## Wrong attempt: the low-injection theorem at high injection

**This attempt is wrong; its fault is located below.** A uniform n-type GaAs base at 300 K lies between a junction at $x=0$ and an exposed cleaved surface at $x=W$, parallel to the junction. Light creates $g$ electron-hole pairs per area and time just inside the cleaved surface.

The model has donor density $N=$ 10¹⁵ $\mathrm{cm^{-3}}$, $W=$ 1 µm and $g=$ 2 × 10²¹ $\mathrm{cm^{-2}\,s^{-1}}$. The hole diffusivity $D=$ 10 $\mathrm{cm^2/s}$ and surface recombination velocity $S=$ 2 × 10⁵ cm/s are assumed. Bulk recombination is set to zero, and the junction is a short-circuited perfect sink for excess holes.

The attempt takes the collection probability $f$ from

$$D f''=0,\qquad f(0)=1,\qquad D f'(W)=-S f(W).$$

With $s=SW/D=$ 2.0, this gives

$$f(x)=\frac{1+s(1-x/W)}{1+s},\qquad J=qg\,f(W)=\frac{qg}{1+s}.$$

The wrong answer is a collected fraction of 0.333 and a current density of 107 $\mathrm{A/cm^2}$.

## The symptom

The same linear equation gives the excess hole density at the cleaved surface:

$$\delta_W=\frac{gW}{D(1+s)}.$$

This is 6.67 × 10¹⁵ $\mathrm{cm^{-3}}$, or 6.67 times the donor density. If the electron density stays at $N$, these holes are uncompensated. Their density rises linearly from the junction, so Gauss's law requires a field difference across the base of

$$\Delta E=\frac{q\,\delta_W W}{2\varepsilon_r\varepsilon_0}.$$

With the compiled value $\varepsilon_r=$ 12.87 (Rakita 2019), $\Delta E$ is 46.9 kV/cm. Yet the equation for the uniform base contains no field. The answer contradicts its own premises.

## The faulty line

The fault is $J=qg\,f(W)$ at this value of $g$. The equation for $f$ rests on $n\approx N$, which requires $\delta\ll N$. Neutrality instead demands $n=N+\delta$, and the hole transport equation becomes nonlinear.

## Mended derivation

**Common starting point.** Take nondegenerate carriers, uniform intrinsic density $n_i$, the Einstein relation, and electrons mobile enough to keep their quasi-Fermi level flat. Then $n\propto e^{q\psi/k_BT}$, where $\psi$ is the electrostatic potential. The hole flux, drift included, is

$$\boldsymbol\Gamma=-D\nabla p-\frac{Dp}{n}\nabla n=-\frac{D}{n}\nabla(np).$$

Write $p=p_0+\delta$ and $n=n_0+\delta$, where subscript 0 denotes equilibrium and $p_0\ll n_0$.

**Low injection, nonuniform doping.** For $\delta\ll n_0$, set $u=\delta/p_0$. To leading order $np=n_i^2(1+u)$, hence $\boldsymbol\Gamma=-p_0D\nabla u$. With volume generation rate $G$ and lifetime $\tau$, steady state requires

$$\nabla\!\cdot(p_0D\nabla u)=\frac{p_0u}{\tau}-G.$$

Let $f$ obey

$$\nabla\!\cdot(p_0D\nabla f)=\frac{p_0f}{\tau}.$$

At the junction $u=0$ and $f=1$. At free surfaces, with outward normal $\nu$, $D\partial_\nu u=-Su$ and $D\partial_\nu f=-Sf$. Multiply the first equation by $f$, the second by $u$, subtract and integrate:

$$\int fG\,dV=-\oint p_0D\,(f\partial_\nu u-u\partial_\nu f)\,dA.$$

The free-surface terms cancel. The junction term is the collected hole flux, so

$$I=q\int fG\,dV\qquad(\delta\ll n_0).$$

**High injection in the uniform slab.** Now keep $n=N+\delta$ and neglect $p_0$ beside $N$. The electron contact is at a distant rim, and its recombination is omitted. The hole flux toward the junction is

$$F=D\,\frac{N+2\delta}{N+\delta}\,\frac{d\delta}{dx}.$$

Without bulk recombination $F$ is constant. Integration from $\delta(0)=0$ to $\delta(W)=yN$ gives

$$F=\frac{DN}{W}\,\bigl[2y-\ln(1+y)\bigr].$$

Keep $S$ independent of injection. The surface balance $g=SyN+F$ then reads

$$\frac{gW}{DN}=sy+2y-\ln(1+y).$$

Its right side increases with $y$, so the root is unique. The collected fraction is

$$\eta=\frac{F}{g}=\left[1+\frac{sy}{2y-\ln(1+y)}\right]^{-1}.$$

As $y\to0$, $\eta\to1/(1+s)$, the theorem's result. As $y\to\infty$, $\eta\to1/(1+s/2)$: the field that keeps the electrons in place doubles the effective hole diffusivity.

The plot below shows $\eta$ against $g$, with $N$, $W$, $D$ and $S$ held at the values of the present slab. The mended curve leaves the theorem's value as $g$ grows and climbs toward the high-injection limit. The present slab, at $g=$ 2 × 10²¹ $\mathrm{cm^{-2}\,s^{-1}}$, lies well above the theorem's line but has not yet reached that limit.

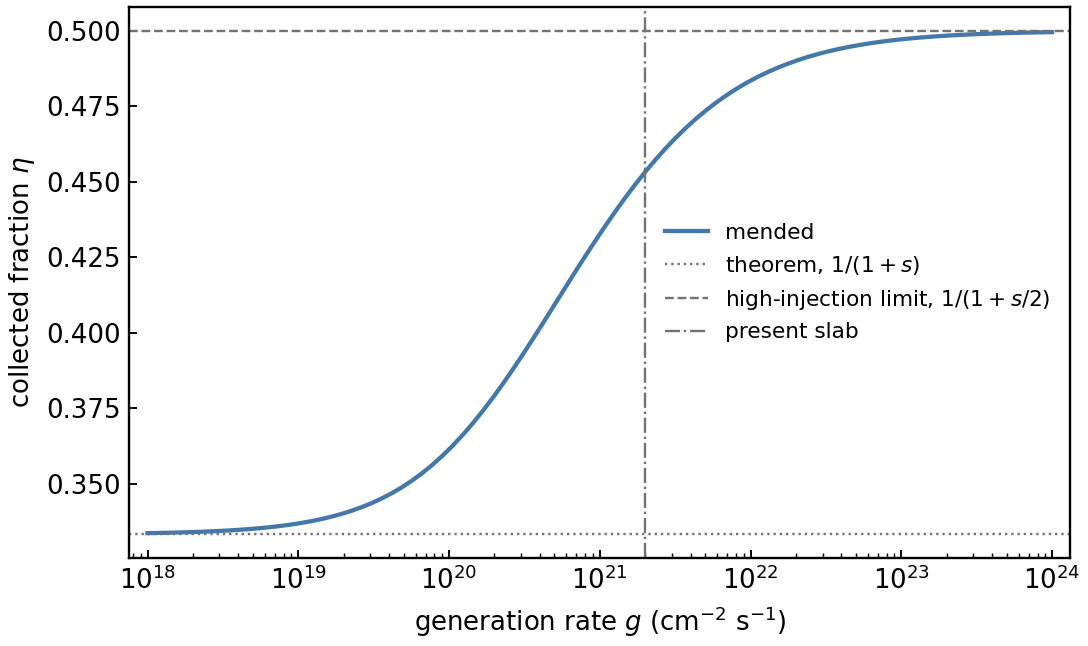

## Size of the error

For the present slab, $y=$ 5.47 and $\eta=$ 0.453. The mended current density is 145 $\mathrm{A/cm^2}$. The wrong attempt is low by 26.5 % of this value.

| $g$ ($\mathrm{cm^{-2}\,s^{-1}}$) | $\delta_W/N$, mended | $\eta$, mended | $\eta$, theorem | Theorem low by (%) |
|---:|---:|---:|---:|---:|
| 2 × 10¹⁸ | 0.00666 | 0.334 | 0.333 | 0.220 |
| 2 × 10²⁰ | 0.621 | 0.379 | 0.333 | 12.1 |
| 2 × 10²¹ | 5.47 | 0.453 | 0.333 | 26.5 |

Since $0<\ln(1+y)<y$ for $y>0$, the relative shortfall in this model stays below $s/[2(1+s)]$, here 33.3 %. These errors belong to the model with its assumed $D$ and $S$.